# Can I recover the Be orbitals from the difference between the KLI and Slater forms of SIC?

## Question

I am working on an exercise about the exchange-only Perdew–Zunger self-interaction correction (SIC) for the Be atom, $1s^2 2s^2$, in Hartree atomic units. Two local exchange potentials, the Krieger–Li–Iafrate (KLI) potential $v$ and the Slater potential $v_S$, were evaluated on the same fixed pair of orthonormal model orbitals. Their assumed form is

$$\varphi_1=\sqrt{\frac{a^3}{\pi}}\,e^{-ar},\qquad \varphi_2=\sqrt{\frac{3b^5}{\pi D}}\left(1-\frac{a+b}{3}\,r\right)e^{-br},$$

with $D=a^2-ab+b^2$ and $0<b<a$. The exponents are not disclosed. The following values were made for the exercise and are rounded to the last digit shown; $d(r)$ stands for $v-v_S$.

| Quantity | Value |
|---|---|
| Radius $r_0$ of the maximum of $d$ | 0.612 bohr |
| Height $d_m$ of that maximum | 0.6283 hartree |
| Value $d_0$ of $d$ at the nucleus | 0.6197 hartree |
| $v$ at $r=$ 8 bohr | -0.1250 hartree |

How do these two potentials follow from the optimized effective potential (OEP)? Can I get $a$ and $b$ from the table, with what uncertainty, and can I check that $v$ really is the KLI potential?

## Answer

For Be, $d(r)$ is a single constant times the $1s$ share of the density. The first three entries determine that constant and both exponents. The KLI equation then predicts the constant from the exponents, which is your check, and the fourth entry tests the tail.

### 1. The functional

Work in one spin channel with $N$ occupied, real, orthonormal orbitals $\varphi_i$. Write $n_i=\varphi_i^2$, let $n=\sum_i n_i$ be the density of that spin, and define $\langle f\rangle_i=\int n_i f\,d^3r$. The channel contributes the exchange energy

$$E_x^{\rm SIC}=E_x[n]-\sum_i\big(E_H[n_i]+E_x[n_i]\big),\qquad E_x[n]=-\frac34\left(\frac6\pi\right)^{1/3}\int n^{4/3}\,d^3r,$$

where $E_H[n_i]=\frac12\int n_iV_i\,d^3r$ and $V_i$ is the Hartree potential of $n_i$. Differentiating with respect to $n_i$ gives a different potential for each orbital:

$$u_i=-\left(\frac{6n}{\pi}\right)^{1/3}-V_i+\left(\frac{6n_i}{\pi}\right)^{1/3}.\tag{1}$$

### 2. The OEP condition

Require the orbitals to be eigenfunctions of one Hamiltonian,

$$h=-\tfrac12\nabla^2+v_s,\qquad v_s=v_{\rm ext}+v_H+v,$$

where $v_H$ is the Hartree potential of all electrons and $v$ is local. Take the occupied eigenvalues $\varepsilon_i$ to be nondegenerate. The OEP is the $v$ for which the total energy $E$ is stationary under changes of $v_s$.

First-order perturbation theory gives

$$\delta\varphi_i=\sum_{j\ne i}\varphi_j\,\frac{\langle j|\delta v_s|i\rangle}{\varepsilon_i-\varepsilon_j},$$

with $j$ running over the complete spectrum, continuum included. The derivative of the energy with respect to an orbital is

$$\frac{\delta E}{\delta\varphi_i}=2(h+u_i-v)\varphi_i=2(\varepsilon_i+u_i-v)\varphi_i .$$

The term with $\varepsilon_i$ drops out of $\delta E$ because $\delta\varphi_i$ is orthogonal to $\varphi_i$. What remains is

$$\delta E=2\int\delta v_s\sum_i\psi_i\varphi_i\,d^3r,\qquad \psi_i=\sum_{j\ne i}\varphi_j\,\frac{\langle j|u_i-v|i\rangle}{\varepsilon_i-\varepsilon_j}.\tag{2}$$

The orbital shift $\psi_i$ is the first-order change of $\varphi_i$ when $v$ is replaced by $u_i$. Since $\delta v_s$ is arbitrary,

$$\boxed{\sum_i\left(\psi_i^*\varphi_i+\text{c.c.}\right)=0}\tag{3}$$

at every point; for real orbitals the two terms are equal. Thus switching each orbital from the common potential to its own leaves the density unchanged to first order.

### 3. The KLI closure and the Slater form

The KLI approximation replaces every denominator $\varepsilon_i-\varepsilon_j$ in (2) by one mean value $-\Delta$. Completeness, $\sum_{j\ne i}|j\rangle\langle j|=1-|i\rangle\langle i|$, then performs the sum:

$$\psi_i\to\frac{1}{\Delta}\,(v-u_i-C_i)\,\varphi_i,\qquad C_i=\langle v\rangle_i-\langle u_i\rangle_i .$$

On insertion into (3), $\Delta$ cancels and

$$\boxed{v=\sum_i\frac{n_i}{n}\big(u_i+\langle v\rangle_i-\langle u_i\rangle_i\big)}\tag{4}$$

Dropping the constants $C_i$ gives the Slater form, so that

$$v_S=\sum_i\frac{n_i}{n}\,u_i,\qquad v=v_S+\sum_i\frac{n_i}{n}\,C_i .$$

To find the constants, average (4) over orbital $i$:

$$\sum_j(\delta_{ij}-M_{ij})\,C_j=\langle v_S\rangle_i-\langle u_i\rangle_i,\qquad M_{ij}=\int\frac{n_in_j}{n}\,d^3r.\tag{5}$$

The matrix $M$ is symmetric and each of its rows sums to 1. Hence, for any real vector $x$,

$$\sum_{ij}x_i(\delta_{ij}-M_{ij})x_j=\frac12\sum_{ij}M_{ij}(x_i-x_j)^2 .$$

If the orbital densities overlap, so that all $M_{ij}>0$, the null space of $1-M$ is spanned by $(1,\dots,1)$. The right-hand sides of (5) sum to zero, because $\int n\,v_S\,d^3r=\sum_i\langle u_i\rangle_i$. The system is therefore solvable and fixes $N-1$ constants. The remaining freedom adds the same number to every $C_i$, and so to $v$.

The tail removes this freedom. Suppose that the density $n_N$ of the highest occupied orbital decays exponentially and, in every direction, with a smaller exponent than the others. Then $n_N/n\to1$ and the cube roots in (1) vanish exponentially, while $V_N\to1/r$ because $n_N$ holds one electron. Consequently

$$v\to C_N-\frac1r .$$

The convention $v(\infty)=0$ sets $C_N=0$ and leaves the tail $-1/r$. The same argument gives $v_S\to-1/r$.

### 4. The forward model for Be

Equations (1), (4) and (5) contain the orbitals through their densities, so they can be evaluated on your fixed pair. All numbers below belong to that model.

Here $N=2$, and $b<a$ makes $2s$ the slower-decaying orbital, so $C_2=0$. Write $C=C_1$. With $1-M_{11}=M_{12}$ and $v_S-u_1=(n_2/n)(u_2-u_1)$, system (5) reduces to

$$C=\frac{1}{M_{12}}\int\frac{n_1n_2}{n}\left[V_1-V_2+\left(\frac6\pi\right)^{1/3}\left(n_2^{1/3}-n_1^{1/3}\right)\right]d^3r.\tag{6}$$

So $C$ is the average of $u_2-u_1$ with the overlap weight $n_1n_2/n$. Solving Poisson's equation $(rV_i)''=-4\pi r n_i$, with $V_i$ finite at the nucleus and zero at infinity, gives

$$V_1=\frac{1-(1+ar)e^{-2ar}}{r},\qquad V_2=\frac{1-P(r)\,e^{-2br}}{r},$$

$$P(r)=1+\frac{b(3a^2-2ab+b^2)}{2D}\,r+\frac{b^2(a^2-b^2)}{D}\,r^2+\frac{b^3(a+b)^2}{3D}\,r^3 .$$

The difference of the two potentials is $d=Cn_1/n$. With $t=b/a$ it reads

$$d(r)=\frac{C}{1+\rho\,\big(1-\frac{a+b}{3}r\big)^2e^{2(a-b)r}},\qquad \rho=\frac{n_2(0)}{n_1(0)}=\frac{3t^5}{1-t+t^2}.\tag{7}$$

### 5. Inverting the data

The tabulated values of $d$ are positive, so $C>0$. The denominator in (7) equals 1 at the $2s$ node and exceeds 1 elsewhere. The maximum of $d$ therefore sits at the node and has height $C$:

$$r_0=\frac{3}{a+b},\qquad d_m=C,\qquad d_0=\frac{C}{1+\rho}.$$

The two heights give $\rho=d_m/d_0-1$. To see that this fixes $t$, take the logarithmic derivative

$$g=\frac{d\ln\rho}{d\ln t}=\frac{5-4t+3t^2}{1-t+t^2}.$$

Both quadratics have negative discriminants and are positive. Thus $\rho$ rises monotonically from 0 to 3 as $t$ goes from 0 to 1, and each $\rho$ in that interval has one root $t$. The exponents follow as

$$a=\frac{3}{r_0(1+t)},\qquad b=ta.\tag{8}$$

Your data give $\rho=$ 0.01388 and $t=$ 0.3247. Hence $a=$ 3.7003 bohr⁻¹, $b=$ 1.2016 bohr⁻¹ and $C=$ 0.6283 hartree.

The inversion rests on the shape (7), plotted here with these values of $a$, $b$ and $C$. Across the core, where the $1s$ density dominates, $d$ is nearly flat; it reaches $C$ at the $2s$ node, $r_0=$ 0.612 bohr, and then falls to zero as the $2s$ density takes over. The maximum lies only 1.4 % above $d_0$, and this small excess alone fixes the ratio $t=b/a$.

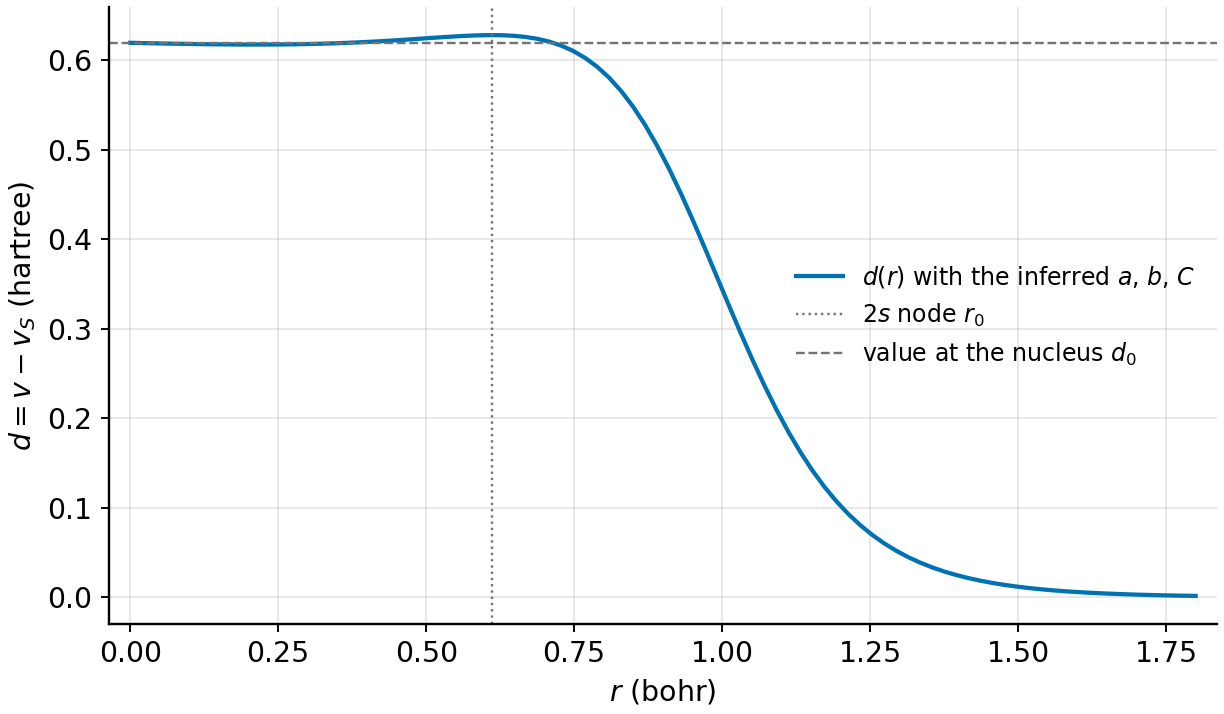

### 6. How the rounding errors carry through

Treat the rounding errors as independent and uniform over one rounding step $q$, so that each has standard deviation $q/\sqrt{12}$, and work to first order in them. The steps are 0.001 bohr for $r_0$ and 0.0001 hartree for the potentials. Call the resulting standard deviations $\sigma_r$ and $\sigma_d$.

From $1+\rho=d_m/d_0$ and the definition of $g$,

$$\delta\ln t=A\left(\frac{\delta d_m}{d_m}-\frac{\delta d_0}{d_0}\right),\qquad A=\frac{1+\rho}{\rho\,g}.\tag{9}$$

The factor $1/\rho$ amplifies errors because $\rho$ comes from the difference of two nearly equal heights. The steep dependence of $\rho$ on $t$, with $g=$ 5.15, offsets part of this and leaves $A=$ 14.2. Differentiating (8) gives

$$\delta\ln a=-\frac{\delta r_0}{r_0}-\frac{t}{1+t}\,\delta\ln t,\qquad \delta\ln b=-\frac{\delta r_0}{r_0}+\frac{1}{1+t}\,\delta\ln t.\tag{10}$$

The relative standard deviations of $r_0$ and $t$ are

$$\eta_r=\frac{\sigma_r}{r_0},\qquad \eta_t=A\,\sigma_d\sqrt{\frac1{d_m^2}+\frac1{d_0^2}},$$

which come to 0.047 % and 0.093 %. They stem from different data and are independent, so

$$\frac{\sigma_a^2}{a^2}=\eta_r^2+\frac{t^2\eta_t^2}{(1+t)^2},\qquad \frac{\sigma_b^2}{b^2}=\eta_r^2+\frac{\eta_t^2}{(1+t)^2},$$

$$\frac{\operatorname{cov}(a,b)}{ab}=\eta_r^2-\frac{t\,\eta_t^2}{(1+t)^2}.$$

A first-order worst-case bound follows by giving every datum an error of $q/2$ with the sign that makes the contributions add.

| Parameter | Estimate | Standard deviation | Worst-case bound |
|---|---|---|---|
| $a$ (bohr⁻¹) | 3.7003 | 0.0019 | 0.0051 |
| $b$ (bohr⁻¹) | 1.2016 | 0.0010 | 0.0030 |
| $C$ (hartree) | 0.6283 | 0.00003 | 0.00005 |

The peak position supplies the larger part of the variance of $a$, and the two heights supply the larger part of that of $b$. An error in $r_0$ moves the exponents in the same direction, whereas an error in $t$ moves them in opposite directions. The net correlation coefficient is 0.14.

### 7. Is it the KLI potential?

The inversion used the shape (7) but not equation (6). Integrating (6) numerically with the inferred exponents therefore predicts the constant: $C_{\rm th}=$ 0.62858 hartree. The residual $Q=C_{\rm th}-d_m$ is 0.00028 hartree.

The error of $Q$ must allow for $d_m$ entering both of its terms. Multiplying both exponents by a common factor multiplies $u_2-u_1$, at corresponding points, by that factor and preserves the normalized weight in (6). Hence $C_{\rm th}=f(t)/r_0$ for some function $f$. A central difference of (6) at fixed $r_0$, with a step of 0.002 to either side in $\ln t$, gives $\gamma=d\ln f/d\ln t=$ 0.082. Using (9),

$$\delta Q=-\frac{C_{\rm th}}{r_0}\,\delta r_0+\left(\frac{\gamma AC_{\rm th}}{d_m}-1\right)\delta d_m-\frac{\gamma AC_{\rm th}}{d_0}\,\delta d_0 .$$

This yields a standard deviation of 0.00030 hartree and a worst-case bound of 0.00058 hartree. The residual lies within that bound, so the data are consistent with the KLI equation.

For the tail, the inferred model with $C_2=0$ gives $v=$ -0.1249996 hartree at 8 bohr. Both this value and $-1/r$ round to your fourth entry. A nonzero $C_2$ would shift $v$ by the same amount at every radius, so the entry confirms $C_2=0$ to within its rounding.

Finally, run the model forward with the assumed round exponents $a=$ 3.7 bohr⁻¹ and $b=$ 1.2 bohr⁻¹, which lie within the bounds of section 6. The results are $r_0=$ 0.61224 bohr, $d_m=$ 0.628262 hartree and $d_0=$ 0.619719 hartree, and they round to your table.

### 8. What dropping the constant changes

Averaging $d=Cn_1/n$ over each orbital gives

$$\langle v-v_S\rangle_1=C(1-M_{12}),\qquad \langle v-v_S\rangle_2=C\,M_{12}.$$

The inferred orbitals have $M_{12}=$ 0.037. Going from KLI to Slater therefore lowers the $1s$ expectation value of the potential by 0.606 hartree and the $2s$ value by 0.023 hartree. Since $\langle v\rangle_2=\langle u_2\rangle_2$, it follows that

$$\langle v_S\rangle_2-\langle u_2\rangle_2=-C\,M_{12}<0 .$$

In this model the Slater form keeps the $-1/r$ tail but violates the highest-orbital condition that KLI satisfies.